Quantum jump trajectories and the Lindblad equation

1. Premises and statement

(P1) The state space has finite dimension d. The Hamiltonian H is Hermitian. H and the finitely many jump operators c_k do not depend on time. The rates are included in the c_k, so that c_k†c_k has the dimension 1/time. Define

  R = Σ_k c_k†c_k,  H_eff = H − (iħ/2)R,  U(τ) = exp(−iH_eff τ/ħ).  (1)

R is Hermitian and has no negative eigenvalue, because ⟨ψ|R|ψ⟩ = Σ_k ‖c_kψ‖². Its largest eigenvalue is called λ.

(P2) A trajectory is a random normalised vector ψ(t). Given ψ(t), and independently of the earlier history, a jump of type k occurs in the next interval dt with probability r_k dt, to first order in dt, where

  r_k = ⟨ψ|c_k†c_k|ψ⟩ = ‖c_kψ‖².

The jump replaces ψ by c_kψ/‖c_kψ‖. The total rate is r = Σ_k r_k = ⟨ψ|R|ψ⟩ ≤ λ.

(P3) During a time τ without a jump, ψ evolves with H_eff and is renormalised: it becomes U(τ)ψ/‖U(τ)ψ‖.

(P4) Every trajectory starts from the same normalised vector ψ₀, and different trajectories are statistically independent.

E[…] denotes the mean over trajectories, [A, B] = AB − BA and {A, B} = AB + BA. Write σ(t) = |ψ(t)⟩⟨ψ(t)| for the projector of one trajectory and ρ(t) = E[σ(t)] for its mean.

To be shown: (A) the mean obeys the Lindblad equation

  dρ/dt = −(i/ħ)[H, ρ] + Σ_k 𝒟[c_k]ρ,  𝒟[c]ρ = cρc† − ½{c†c, ρ};  (2)

(B) the root-mean-square error of an average over N trajectories is proportional to N^(−1/2).

It is convenient to split the right side of (2) as Lρ = L₀ρ + Jρ, with the linear maps

  L₀X = −(i/ħ)(H_eff X − X H_eff†) = −(i/ħ)[H, X] − ½{R, X},
  JX = Σ_k c_k X c_k†.  (3)

The second form of L₀ follows by inserting H_eff and its adjoint H_eff† = H + (iħ/2)R.

2. Evolution between jumps

Let ψ be normalised and put φ(τ) = U(τ)ψ. By (1),

  dφ/dτ = −(i/ħ)Hφ − ½Rφ.

In the derivative of ⟨φ|φ⟩ the two terms containing H cancel, since H is Hermitian, and the two terms containing R add:

  d‖φ‖²/dτ = −⟨φ|R|φ⟩.  (4)

The right side lies between −λ‖φ‖² and 0. Hence exp(−λτ) ≤ ‖φ(τ)‖² ≤ 1. So U does not increase a norm, and the division in (P3) is defined at every finite τ.

Let Q(τ) be the probability that no jump has occurred up to τ. To have no jump up to τ + dτ, the trajectory must have none up to τ and none in the following dτ. By (P2) and (P3),

  Q(τ + dτ) = Q(τ)[1 − r(τ)dτ],  r(τ) = ⟨φ|R|φ⟩/‖φ‖².

Thus d(ln Q)/dτ = −r(τ). By (4), ln ‖φ‖² has the same derivative, and both logarithms vanish at τ = 0. Therefore

  Q(τ) = ‖U(τ)ψ‖².  (5)

The probability density for the first jump to occur at τ and to be of type k is the probability of no earlier jump times the rate r_k at τ:

  w_k(τ) = Q(τ) ‖c_kφ‖²/‖φ‖² = ‖c_k U(τ)ψ‖².  (6)

Equations (4) to (6) give Σ_k w_k = −dQ/dτ: the loss of squared norm, 1 − ‖φ‖², is the probability that a jump has occurred.

These results also give a way to draw trajectories without a time step. Draw ξ uniformly between 0 and 1, and jump when Q(τ) has fallen to ξ. The probability of no jump up to τ is then Prob(ξ < Q(τ)) = Q(τ), as (5) requires. At the jump choose type k with probability r_k/r, apply c_k, renormalise, and draw a new ξ.

3. The mean over one short interval

Take a trajectory with projector σ at time t, and work to first order in dt. The total rate is at most λ, so two or more jumps have a probability of order dt² and do not contribute at this order.

No jump. This outcome has probability 1 − r dt. By (3) and (4), the unnormalised projector becomes σ + L₀σ dt and its trace becomes 1 − r dt. The new projector is therefore

  (σ + L₀σ dt)/(1 − r dt) = σ + (L₀σ + rσ)dt.

The term rσ is nonlinear in σ, because r = Tr(Rσ). It comes from the renormalisation.

Jump of type k. This outcome has probability r_k dt, and the new projector is c_kσc_k†/r_k. The smooth evolution within the interval changes this contribution at order dt². A channel with r_k = 0 has c_kψ = 0 and contributes nothing.

Weighting each outcome with its probability gives the conditional mean

  E[σ(t + dt) | σ] = (1 − r dt)[σ + (L₀σ + rσ)dt] + Σ_k r_k dt c_kσc_k†/r_k
          = σ + (L₀σ + Jσ)dt.  (7)

Both nonlinearities have cancelled. The factor r_k cancels the normalisation of the jumped state, and the term −rσ dt from the no-jump probability cancels the term +rσ dt from the renormalisation.

The right side of (7) is linear in σ, so its mean over the states at time t is the same expression with ρ in place of σ. Subtracting ρ(t), dividing by dt and letting dt → 0 gives

  dρ/dt = L₀ρ + Jρ = −(i/ħ)[H, ρ] + Σ_k (c_kρc_k† − ½{c_k†c_k, ρ}).

This is (2).

4. The sum over all jump records

The same result is now obtained at finite times. This gives the weight of each trajectory and shows that the weights add up to one.

A record on the interval from 0 to t is a list of n jump times 0 < t₁ < … < t_n < t with their types k₁, …, k_n. With t₀ = 0 and χ₀ = ψ₀, define the unnormalised vectors

  χ_j = c_(k_j) U(t_j − t_(j−1)) χ_(j−1),  j = 1, …, n,
  χ = U(t − t_n) χ_n.  (8)

By (P2) and (P3), the state just after jump j is χ_j/‖χ_j‖, and the state at time t is χ/‖χ‖.

Apply (6) to the normalised state after jump j − 1. The conditional density of jump j is ‖χ_j‖²/‖χ_(j−1)‖². By (5), the probability of no further jump after t_n is ‖χ‖²/‖χ_n‖². The probability density of the whole record is the product of these factors, in which all intermediate norms cancel:

  (‖χ₁‖²/‖χ₀‖²)(‖χ₂‖²/‖χ₁‖²) … (‖χ‖²/‖χ_n‖²) = ‖χ‖².  (9)

A record for which one of the vectors vanishes has weight zero. For every other record, the density ‖χ‖² times the projector |χ⟩⟨χ|/‖χ‖² equals |χ⟩⟨χ|. The records with n jumps therefore contribute to the mean the matrix

  ρ_n(t) = Σ_(k₁…k_n) ∫ dt₁ … dt_n |χ⟩⟨χ|,  (10)

where the integral runs over the ordered times. Its trace is the probability of n jumps. For n = 0 there is no integral, and ρ₀(t) = U(t)|ψ₀⟩⟨ψ₀|U†(t).

For n ≥ 1, separate the last jump, at time t′. The sum over its type produces J, and the earlier jumps produce ρ_(n−1)(t′):

  ρ_n(t) = ∫₀^t dt′ U(t − t′) [Jρ_(n−1)(t′)] U†(t − t′).  (11)

Differentiate with respect to t. The upper limit gives Jρ_(n−1)(t), since U(0) = 1. The derivatives of U and U† give L₀ρ_n(t), by (3). Hence

  dρ₀/dt = L₀ρ₀,  dρ_n/dt = L₀ρ_n + Jρ_(n−1)  (n ≥ 1).  (12)

Before these equations are added, convergence must be checked. U does not increase a norm. Each sum over a jump type multiplies a squared norm by at most λ. The ordered times fill a volume tⁿ/n!. Consequently

  Tr ρ_n(t) ≤ (λt)ⁿ/n!.

Each ρ_n is positive semidefinite, so none of its matrix elements exceeds its trace in modulus. The series Σ_n ρ_n thus converges uniformly on every bounded time interval. By (12) the series of derivatives does so too, because L₀ and J are bounded maps in finite dimension. Term-by-term differentiation is allowed, and it gives

  d(Σ_n ρ_n)/dt = (L₀ + J) Σ_n ρ_n.

By the cyclic property of the trace, Tr(L₀X) = −Tr(RX) and Tr(JX) = Tr(RX). The trace of Σ_n ρ_n therefore keeps its initial value 1. Records with finitely many jumps carry the whole probability, and so ρ = Σ_n ρ_n.

A linear differential equation with constant coefficients has a unique solution for a given initial value. It follows that

  E[|ψ(t)⟩⟨ψ(t)|] = exp(Lt) |ψ₀⟩⟨ψ₀|,  (13)

which proves (A). As a mean of projectors, this solution is Hermitian, positive semidefinite and of unit trace. If each ψ₀ is instead drawn independently from an ensemble with density matrix ρ(0), a further average gives ρ(t) = exp(Lt)ρ(0), by linearity.

5. The error of an average over N trajectories

At a fixed time let σ₁, …, σ_N be the projectors of N trajectories, and let

  M_N = (1/N) Σ_j σ_j.

By (13), E[M_N] = ρ, so the estimate has no bias. Measure its error with the Hilbert–Schmidt norm, which for a Hermitian matrix X is the square root of Tr X². With X_j = σ_j − ρ, the mean square error is

  ε_N² = E[Tr (M_N − ρ)²] = (1/N²) Σ_i Σ_j E[Tr(X_i X_j)].

For i ≠ j the factors are independent by (P4), and each has mean zero, so these terms vanish. For each of the N terms with i = j, use Tr σ² = 1, which holds for a projector on one normalised vector:

  E[Tr X_j²] = 1 − 2 Tr(ρ E[σ_j]) + Tr ρ² = 1 − Tr ρ².

Therefore

  ε_N = √[(1 − Tr ρ²)/N].  (14)

This proves (B), for every N ≥ 1. The d eigenvalues of ρ add up to 1, so the Cauchy–Schwarz inequality gives Tr ρ² ≥ 1/d. Hence ε_N² ≤ (1 − 1/d)/N < 1/N, whatever the dimension and the time.

Equation (14) describes the mean over repeated sets of N trajectories. For a single set, Markov's inequality applied to the squared error shows that the probability of an error of at least δ is at most ε_N²/δ², which tends to zero as 1/N.

For a Hermitian observable A, one trajectory supplies the number z = ⟨ψ|A|ψ⟩, whose mean is Tr(Aρ). The cross terms vanish as before, and the average of N such numbers has the root-mean-square error

  ΔA = √(v_A/N),  v_A = E[z²] − [Tr(Aρ)]².  (15)

The Cauchy–Schwarz inequality gives z² ≤ ⟨ψ|A²|ψ⟩. Taking the mean,

  v_A ≤ Tr(A²ρ) − [Tr(Aρ)]².  (16)

Equality holds when, with probability one, the trajectory is in an eigenstate of A.

6. Illustration: branching decay in a model Ca⁺ ion

Model. Represent the levels S1/2, P1/2 and D3/2 by one state each: |S⟩, |P⟩ and |D⟩. The state |P⟩ decays to |S⟩ at the rate Γ_S and to |D⟩ at the rate Γ_D. The state |D⟩ is taken to be stable and undriven. A resonant drive of Rabi frequency Ω couples |S⟩ and |P⟩. In the frame rotating with the drive, the model is defined by

  H = (ħΩ/2)(|S⟩⟨P| + |P⟩⟨S|),
  c_S = √Γ_S |S⟩⟨P|,  c_D = √Γ_D |D⟩⟨P|.

Then R = Γ|P⟩⟨P| with Γ = Γ_S + Γ_D. The branching fractions are p = Γ_S/Γ and q = Γ_D/Γ.

Take the assumed rates Γ_S = 1.4 × 10⁸ s⁻¹ and Γ_D = 10⁷ s⁻¹, and the assumed drive Ω = Γ/2 = 7.50 × 10⁷ s⁻¹. They give p = 0.9333 and q = 0.0667. All numbers below belong to this model. The ion starts in |S⟩, and its state is required at t = 100 ns. In terms of the scaled time x = Γt/2, this is x = 7.50.

Evolution without a jump. Write U(t)|S⟩ = a|S⟩ + b|P⟩, and let a prime denote d/dx. With Ω = Γ/2, the equation of motion generated by H_eff is

  a′ = −(i/2)b,  b′ = −(i/2)a − b,  a(0) = 1,  b(0) = 0.

Eliminating b gives a″ + a′ + a/4 = 0, whose characteristic equation has the double root −1/2. The solution is

  a = (1 + x/2) exp(−x/2),  b = −i(x/2) exp(−x/2).

Define g_m(x) = x^m exp(−x)/m!. The elements of the unnormalised projector are then

  |a|² = g₀ + g₁ + g₂/2,  |b|² = g₂/2,  ab* = i(g₁ + g₂)/2.  (17)

By (5), Q = g₀ + g₁ + g₂. By (6) and dt = 2dx/Γ, the densities in x of a first jump to |S⟩ and to |D⟩ are p g₂ and q g₂.

Sum over records. A jump to |S⟩ restores the initial state, up to a phase that drops out of σ. A jump to |D⟩ ends the evolution, because H|D⟩ = 0 and R|D⟩ = 0. The integrals in (10) are therefore convolutions, and Euler's beta integral gives

  ∫₀^x g_l(u) g_m(x − u) du = g_(l+m+1)(x).  (18)

By induction, the n-th jump to |S⟩ has the density pⁿ g_(3n−1). Convolving this with (17) shows that the records with n jumps to |S⟩ and none to |D⟩ contribute the elements (17) with each g_j replaced by pⁿ g_(3n+j). A jump to |D⟩ after n jumps to |S⟩ has the density q pⁿ g_(3n+2). Define

  G_j = Σ_(n≥0) pⁿ g_(3n+j),  j = 0, 1, 2,

and write ρ_SP = ⟨S|ρ|P⟩ = iy. The mean over all trajectories is

  ρ_SS = G₀ + G₁ + G₂/2,  ρ_PP = G₂/2,
  y = (G₁ + G₂)/2,  ρ_DD = q ∫₀^x G₂(u) du.  (19)

The elements ρ_SD and ρ_PD vanish, because each trajectory either lies in the plane of |S⟩ and |P⟩ or is in |D⟩.

Check against the master equation. For this model the matrix elements of (2) read

  ρ_SS′ = −y + 2pρ_PP,  ρ_PP′ = y − 2ρ_PP,
  y′ = (ρ_SS − ρ_PP)/2 − y,  ρ_DD′ = 2qρ_PP.  (20)

From g₀′ = −g₀ and g_m′ = g_(m−1) − g_m for m ≥ 1, one finds

  G₀′ = pG₂ − G₀,  G₁′ = G₀ − G₁,  G₂′ = G₁ − G₂.

Differentiating (19) then gives ρ_SS′ = pG₂ − (G₁ + G₂)/2, ρ_PP′ = (G₁ − G₂)/2, y′ = (G₀ − G₂)/2 and ρ_DD′ = qG₂. These are the right sides of (20) with (19) inserted.

The population ρ_SS is plotted against time for Ω = Γ/2 = 7.50 × 10⁷ s⁻¹ and p = 0.9333, both from the Lindblad solution exp(Lt)|S⟩⟨S| and from the sum over records (19), stopped after n = 0, 1, 2, 3 or 4 jumps to |S⟩. Each partial sum follows the Lindblad solution at first and then falls below it, as records with more jumps gain weight. Every added term extends the agreement to later times.

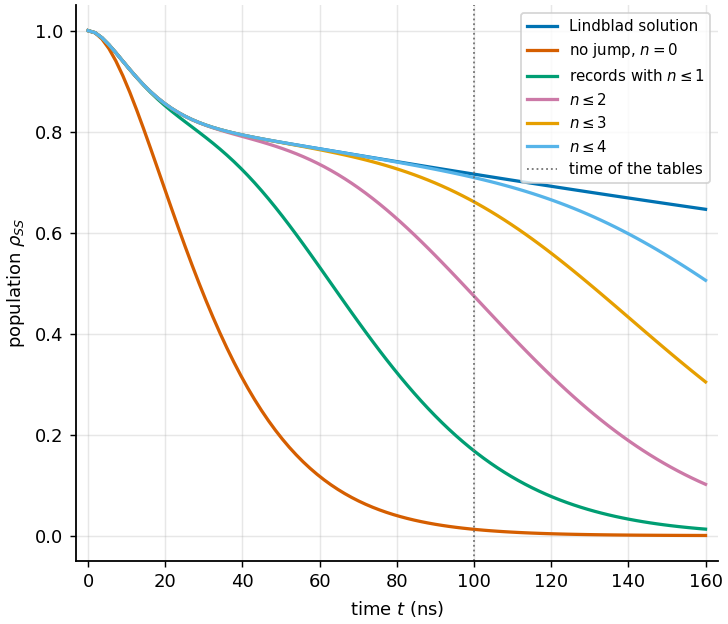

Values. The table lists the contributions at t = 100 ns of the records with n jumps to |S⟩ and none to |D⟩. The probability of each class is the sum of its two populations.

  n         probability   to ρ_SS   to ρ_PP   to y
  0         0.0203        0.0125    0.0078    0.0099
  1         0.2064        0.1554    0.0510    0.0851
  2         0.3663        0.3065    0.0598    0.1236
  3         0.2104        0.1866    0.0238    0.0587
  4         0.0523        0.0481    0.0043    0.0123
  5 to 15   0.0072        0.0068    0.0004    0.0014

The sums are stopped at n = 15. The omitted terms contain g_m with m ≥ 48, and by Taylor's remainder formula for exp(x) these g_m add up to at most x⁴⁸/48! = 8.1 × 10⁻²⁰.

For comparison, write L as a 9 × 9 matrix acting on the elements of ρ, and evaluate exp(Lt)|S⟩⟨S| directly. The two calculations agree:

  element   sum over records (19)   exp(Lt)|S⟩⟨S|
  ρ_SS      0.715849                0.715849
  ρ_PP      0.147151                0.147151
  ρ_DD      0.137000                0.137000
  y         0.290957                0.290957

Sampling errors. The purity is Tr ρ² = ρ_SS² + ρ_PP² + ρ_DD² + 2y² = 0.7222. Equation (14) gives ε_N = 0.527/√N.

For A = |D⟩⟨D|, each trajectory is in an eigenstate, with z = 0 or z = 1. Equality holds in (16), and v_D = ρ_DD(1 − ρ_DD) = 0.118.

For A = |P⟩⟨P|, a trajectory in |D⟩ has z = 0. Any other has z = |b(u)|²/Q(u), where u is the scaled time since its last jump, or since the start if it has not jumped. The case of no jump has u = x and probability Q(x). Jumps to |S⟩ have the total density Σ_(n≥1) pⁿ g_(3n−1) = pG₂, so the remaining cases have the density pG₂(x − u)Q(u) in u. Hence

  E[z²] = |b(x)|⁴/Q(x) + ∫₀^x pG₂(x − u) |b(u)|⁴/Q(u) du.

Subtracting ρ_PP² gives v_P = 0.0137. This is below the bound (16), which is ρ_PP(1 − ρ_PP) = 0.125.

The root-mean-square errors from (14) and (15) are as follows.

  N = 100: 0.0527 for the matrix ρ, 0.0344 for ρ_DD and 0.0117 for ρ_PP.
  N = 10000: 0.00527 for the matrix ρ, 0.00344 for ρ_DD and 0.00117 for ρ_PP.

An average over 10000 trajectories thus estimates the model's population of D3/2 at 100 ns, whose Lindblad value is 0.1370, with a root-mean-square error of 0.0034.